## Valley degeneracy and mass anisotropy in the screening criterion

A doped semiconductor is treated from its metallic side. Its mobile electrons screen each donor ion, and the critical density $n_c$ is the density at which this screening reaches a stated strength on the scale of the donor orbit. Two questions are answered here: how $n_c$ depends on the number $v$ of equivalent conduction valleys and on the anisotropy of their masses, and how the answer changes when screening depends on wave vector.

### Premises and conventions

1. SI units are used. The host has the isotropic static permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, and $e>0$ is the elementary charge.
2. There are $v$ equivalent valleys, equally occupied, each with twofold spin degeneracy. With wave vector $\mathbf p$ measured from its minimum, a valley has the energy
$$E_{\mathbf p}=\frac{\hbar^2}{2}\left(\frac{p_x^2+p_y^2}{m_t}+\frac{p_z^2}{m_l}\right),\qquad m_l>m_t ,$$
where $z$ is the valley's own axis.
3. The temperature is zero. All $n$ donor electrons per unit volume occupy the valleys, and the donor ions supply a uniform neutralising background.
4. The electrons respond as independent particles to the total electrostatic potential (the random phase approximation). Transitions between valleys are left out.
5. The donor orbit is that of an isolated donor in one valley, described by a variational state. Valley-orbit coupling is left out.
6. With $q$ the Thomas–Fermi screening wave vector and $a^*$ the mean donor radius defined below, the criterion is the convention $qa^*=1$. Its extension to wave-vector-dependent screening is stated where it is needed.

The density-of-states mass of one valley and the Bohr radius built from it are
$$m_d=(m_l m_t^2)^{1/3},\qquad a_d=\frac{4\pi\varepsilon\hbar^2}{m_d e^2}.$$

### Step 1: the Fermi wave vector

Introduce scaled wave vectors by $p_j=\sqrt{m_j/m_d}\,\tilde p_j$, where $m_j$ is the mass along axis $j$. The energy becomes $E=\tfrac{1}{2}\hbar^2\tilde p^2/m_d$. The Jacobian is $\sqrt{m_l m_t^2/m_d^3}=1$, so volumes in wave-vector space are unchanged. The occupied region of each valley is therefore a sphere of radius $k_F$ in the scaled variables, and
$$n=\frac{2v}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{v k_F^3}{3\pi^2},\qquad k_F=\left(\frac{3\pi^2 n}{v}\right)^{1/3}.$$

### Step 2: Thomas–Fermi screening

A slowly varying electron potential energy $U$ shifts the local Fermi energy by $-U$, which changes the density by $\delta n=-(\partial n/\partial E_F)\,U$. Since $E_F=\tfrac{1}{2}\hbar^2k_F^2/m_d$,
$$\frac{\partial n}{\partial E_F}=\frac{v k_F^2}{\pi^2}\,\frac{m_d}{\hbar^2k_F}=\frac{v\,m_d k_F}{\pi^2\hbar^2}.$$

At wave vector $\mathbf k$, Poisson's equation gives the induced potential energy $e^2\delta n_{\mathbf k}/(\varepsilon k^2)$. Adding it to the external one yields
$$U_{\mathbf k}=\frac{U^{\rm ext}_{\mathbf k}}{1+q^2/k^2},\qquad q^2=\frac{e^2}{\varepsilon}\frac{\partial n}{\partial E_F}.$$

The definition of $a_d$ gives $m_de^2/(\varepsilon\hbar^2)=4\pi/a_d$. Hence
$$q^2=\frac{4v k_F}{\pi a_d}=\frac{4v^{2/3}}{a_d}\left(\frac{3n}{\pi}\right)^{1/3}.$$

At fixed density, more valleys mean a smaller $k_F$ in each valley but a larger total density of states. The product $vk_F$ grows as $v^{2/3}$. Anisotropy enters $q$ through $m_d$ alone.

Setting $q^2a^{*2}=1$ and solving for the density gives
$$\boxed{\,n_c^{1/3}a^*=C\,v^{-2/3}\,\frac{a_d}{a^*},\qquad C=\frac{1}{4}\left(\frac{\pi}{3}\right)^{1/3}\,}$$
with $C$ = 0.254. In this approximation $n_c$ itself falls as $v^{-2}$ for a given donor orbit and given masses.

### Step 3: the donor radius

The ratio $a_d/a^*$ requires the donor orbit. Take the normalised trial state
$$\psi=\frac{1}{\sqrt{\pi ba^2}}\exp\left[-\sqrt{\frac{x^2+y^2}{a^2}+\frac{z^2}{b^2}}\,\right],\qquad b=\beta a,\quad 0<\beta\le1,$$
and define $a^*=(ba^2)^{1/3}=a\beta^{1/3}$, the geometric mean of its three radii.

In the scaled coordinates $(x/a,\,y/a,\,z/b)$ the state is spherical, with radius $\rho$ and density $e^{-2\rho}/\pi$. The mean square of each component of the scaled gradient is $1/3$, so the kinetic energy is
$$T=\frac{\hbar^2}{6a^2}\,M(\beta),\qquad M(\beta)=\frac{2}{m_t}+\frac{1}{m_l\beta^2}.$$

The distance from the ion is $r=a\rho\sqrt{1-(1-\beta^2)u^2}$, where $u$ is the cosine of the polar angle in the scaled coordinates. Since $\langle1/\rho\rangle=1$,
$$\left\langle\frac1r\right\rangle=\frac{J(\beta)}{a},\qquad J(\beta)=\int_0^1\frac{du}{\sqrt{1-(1-\beta^2)u^2}}=\frac{\arccos\beta}{\sqrt{1-\beta^2}},$$
with $J(1)=1$ by continuity. The energy to be minimised is therefore
$$E(a,\beta)=\frac{M\hbar^2}{6a^2}-\frac{Je^2}{4\pi\varepsilon a}.$$

Stationarity in $a$ gives
$$a=\frac{4\pi\varepsilon\hbar^2}{e^2}\,\frac{M(\beta)}{3J(\beta)},$$
and the energy at this $a$ is a negative constant times $J^2/M$. The best $\beta$ thus maximises $J^2/M$.

This maximum lies inside the interval. As $\beta\to0$, $J$ stays finite while $M$ diverges, so $J^2/M\to0$. At $\beta=1$, differentiating the integral gives $J'=-1/3$, and the logarithmic derivative of $J^2/M$ is
$$-\frac{2}{3}+\frac{2/m_l}{2/m_t+1/m_l},$$
which is negative for $m_l>m_t$.

Dividing the mean radius by $a_d$ gives
$$\lambda\equiv\frac{a^*}{a_d}=\frac{\beta^{1/3}m_d\,M(\beta)}{3J(\beta)}.$$
A common factor in both masses changes neither the best $\beta$ nor $\lambda$. The ratio $\lambda$ is therefore a function of $m_l/m_t$ alone, and the permittivity drops out of it. For $m_l\to m_t$ one has $\beta\to1$ and $\lambda\to1$.

### Step 4: a consistency check on the wave vector

Thomas–Fermi theory assumes a potential that varies slowly on the scale $1/k_F$. The criterion, however, probes the wave vector $k=1/a^*$. Inserting $qa^*=1$ into $q^2=4vk_F/(\pi a_d)$ gives, at the Thomas–Fermi threshold,
$$\frac{1}{2k_Fa^*}=\frac{2v\lambda}{\pi}.$$

This ratio grows in proportion to $v$. With many valleys the probed wave vector lies far beyond the Fermi diameter $2k_F$, which contradicts the assumption of slow variation. The response at finite wave vector is needed.

### Step 5: the Lindhard response of an ellipsoidal valley

Write $\delta n_{\mathbf k}=-\Pi(\mathbf k)U_{\mathbf k}$. First-order perturbation theory gives for one valley
$$\Pi_1(\mathbf k)=\int\frac{d^3p}{4\pi^3}\,\frac{f_{\mathbf p}-f_{\mathbf p+\mathbf k}}{E_{\mathbf p+\mathbf k}-E_{\mathbf p}},$$
where $f$ is unity inside the Fermi surface and zero outside. The substitution $\mathbf p\to-\mathbf p-\mathbf k$ turns the second term into the first. Each term is taken as a principal value, so the result is twice the first term.

Scale $\mathbf p$ as in Step 1 and $\mathbf k$ in the same way, so that $\tilde k_j=\sqrt{m_d/m_j}\,k_j$. The energy difference becomes $\hbar^2(\tfrac{1}{2}\tilde k^2+\tilde{\mathbf p}\cdot\tilde{\mathbf k})/m_d$. Integration over the angle between $\tilde{\mathbf p}$ and $\tilde{\mathbf k}$ gives
$$\Pi_1=\frac{m_d}{\pi^2\hbar^2\tilde k}\int_0^{k_F}\tilde p\,\ln\left|\frac{\tilde k+2\tilde p}{\tilde k-2\tilde p}\right|d\tilde p .$$

With $s=\tilde k/2k_F$ and $\tilde p=k_Ft$ this reads
$$\Pi_1=\frac{m_dk_F}{\pi^2\hbar^2}F(s),\qquad F(s)=\frac{1}{2}\int_0^1\frac{t}{s}\,\ln\left|\frac{s+t}{s-t}\right|dt .$$
An antiderivative of $t\ln|(s+t)/(s-t)|$ with respect to $t$ is $\tfrac{1}{2}(t^2-s^2)\ln|(s+t)/(s-t)|+st$, and it vanishes at $t=0$. Therefore
$$F(s)=\frac{1}{2}+\frac{1}{4}\left(\frac{1}{s}-s\right)\ln\left|\frac{1+s}{1-s}\right| .$$

For $s\to0$, $F\to1$ and the Thomas–Fermi result returns. For large $s$, expanding the logarithm in the integral to first order in $t/s$ gives $F\to\tfrac{1}{3}s^{-2}$.

Anisotropy now enters through direction. If $u$ is the cosine of the angle between $\mathbf k$ and the valley axis, then
$$\tilde k=k\sqrt{h(u)},\qquad h(u)=m_d\left(\frac{u^2}{m_l}+\frac{1-u^2}{m_t}\right).$$

### Step 6: the criterion with wave-vector dependence

In Step 2 the electrons multiply the dielectric function by $1+q^2/k^2$. The condition $qa^*=1$ is thus equivalent to the statement that this factor doubles the dielectric function at $k=1/a^*$. This statement is kept as the extended criterion, with the factor averaged over all directions of $\mathbf k$. An average over all directions is the same for every valley, whatever its orientation, so the sum over valleys is $v$ times one average:
$$q^2a^{*2}\int_0^1F\!\left(\frac{\sqrt{h(u)}}{2k_Fa^*}\right)du=1 .$$

Define $Y$ by $k_Fa^*=Y/2$. Then $q^2a^{*2}=(2v\lambda/\pi)Y$, and the extended criterion becomes
$$\boxed{\,Y\int_0^1F\!\left(\frac{\sqrt{h(u)}}{Y}\right)du=\frac{\pi}{2v\lambda},\qquad n_ca^{*3}=\frac{v}{3\pi^2}\left(\frac{Y}{2}\right)^3\,}$$
where the second relation is $n=vk_F^3/3\pi^2$ rewritten. Replacing $F$ by unity recovers the Thomas–Fermi result.

There is one solution. Substituting $t=s\tau$ in the integral for $F$ gives
$$Y\,F\!\left(\frac{\sqrt h}{Y}\right)=\frac{\sqrt h}{2}\int_0^{Y/\sqrt h}\tau\ln\left|\frac{1+\tau}{1-\tau}\right|d\tau .$$
The integrand is positive and tends to a positive constant for large $\tau$. The left side of the criterion therefore rises steadily from zero without bound, and it meets the constant on the right once.

### Step 7: the limit of many valleys

As $v\to\infty$ at fixed masses, the right side of the criterion tends to zero, and so does $Y$. All arguments of $F$ become large, and $F\to\tfrac{1}{3}Y^2/h$. The average needed is
$$A=\int_0^1\frac{du}{h(u)}=\frac{m_t}{m_d}\,\frac{\operatorname{artanh}\gamma}{\gamma},\qquad \gamma=\sqrt{1-\frac{m_t}{m_l}} .$$

The criterion reduces to $AY^3/3=\pi/(2v\lambda)$, so that $vY^3=3\pi/(2\lambda A)$ and
$$n_ca^{*3}\to\frac{1}{4\pi}\,\frac{1}{4\lambda A}.$$

The valley number has cancelled. The reason is visible in the response itself. For $s\gg1$ the direction-averaged response of all valleys is
$$\langle\Pi\rangle\to\frac{v\,m_dk_F}{\pi^2\hbar^2}\,\frac{4Ak_F^2}{3k^2}=\frac{4n\,(Am_d)}{\hbar^2k^2},$$
which counts electrons and not states at the Fermi level. Distributing the same electrons over more valleys no longer strengthens the screening. The factor $v^{-2/3}$ of Step 2 is thus a property of the long-wavelength response.

### Numerical illustration: a six-valley model of n-type silicon

Take $v$ = 6 with assumed masses $m_l$ = 0.92 and $m_t$ = 0.19 in units of the free-electron mass. The permittivity is the compiled value $\varepsilon_r$ = 11.7 (Ioffe Institute, 300 K), used here as a fixed parameter of the zero-temperature model. The results are those of this model.

**Donor orbit.** The density-of-states mass is 0.321 free-electron masses, and $a_d$ = 1.93 nm. Maximising $J^2/M$ gives $\beta$ = 0.573. The radii are $a$ = 2.44 nm and $b$ = 1.40 nm, with the mean $a^*$ = 2.02 nm. Hence $\lambda$ = 1.05.

**Thomas–Fermi criterion.** The boxed formula of Step 2 gives $n_c^{1/3}a^*$ = 0.0732, or
$n_c$ = 4.73 × 10¹⁶ cm$^{-3}$.
At this density $1/(2k_Fa^*)$ = 4.01. Even for $\mathbf k$ along the valley axis, where $h$ is smallest, $s$ = 2.37. The probed wave vector exceeds the scaled Fermi diameter in every direction, so the premise of slow variation is violated.

**Lindhard criterion.** Solving the boxed equation of Step 6 gives $Y$ = 0.854 and $n_c^{1/3}a^*$ = 0.251, or
$n_c$ = 1.90 × 10¹⁸ cm$^{-3}$.
This is 40.2 times the Thomas–Fermi density. The many-valley limit of Step 7, with $A$ = 0.946, would give $n_c^{1/3}a^*$ = 0.272.

**Effect of the valleys alone.** Repeat both calculations with one valley, keeping the masses and the donor orbit.

| Screening | $n_c^{1/3}a^*$, one valley | $n_c^{1/3}a^*$, six valleys | Ratio, six to one |
|---|---|---|---|
| Thomas–Fermi | 0.242 | 0.0732 | 0.303 |
| Lindhard, direction average | 0.284 | 0.251 | 0.883 |

In Thomas–Fermi theory six valleys lower $n_c^{1/3}a^*$ to 0.303 of its one-valley value. With the Lindhard response they lower it to 0.883 of its one-valley value. The fall-off of the response at large wave vector therefore removes most of the reduction that valley degeneracy produces in the Thomas–Fermi criterion.

The Thomas–Fermi and Lindhard values of $n_c^{1/3}a^*$ are compared here as functions of $v$, treated as a continuous variable, with the masses fixed at $m_l$ = 0.92 and $m_t$ = 0.19 free-electron masses and the donor orbit unchanged. The Thomas–Fermi value keeps falling as $v^{-2/3}$, whereas the Lindhard value first drops slightly below the many-valley limit and then approaches it from below.

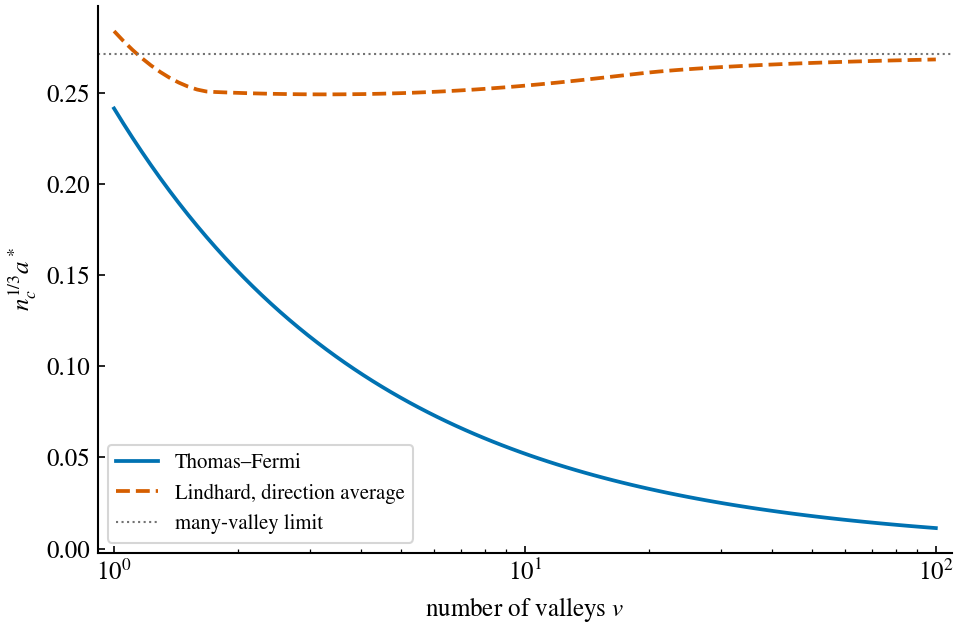

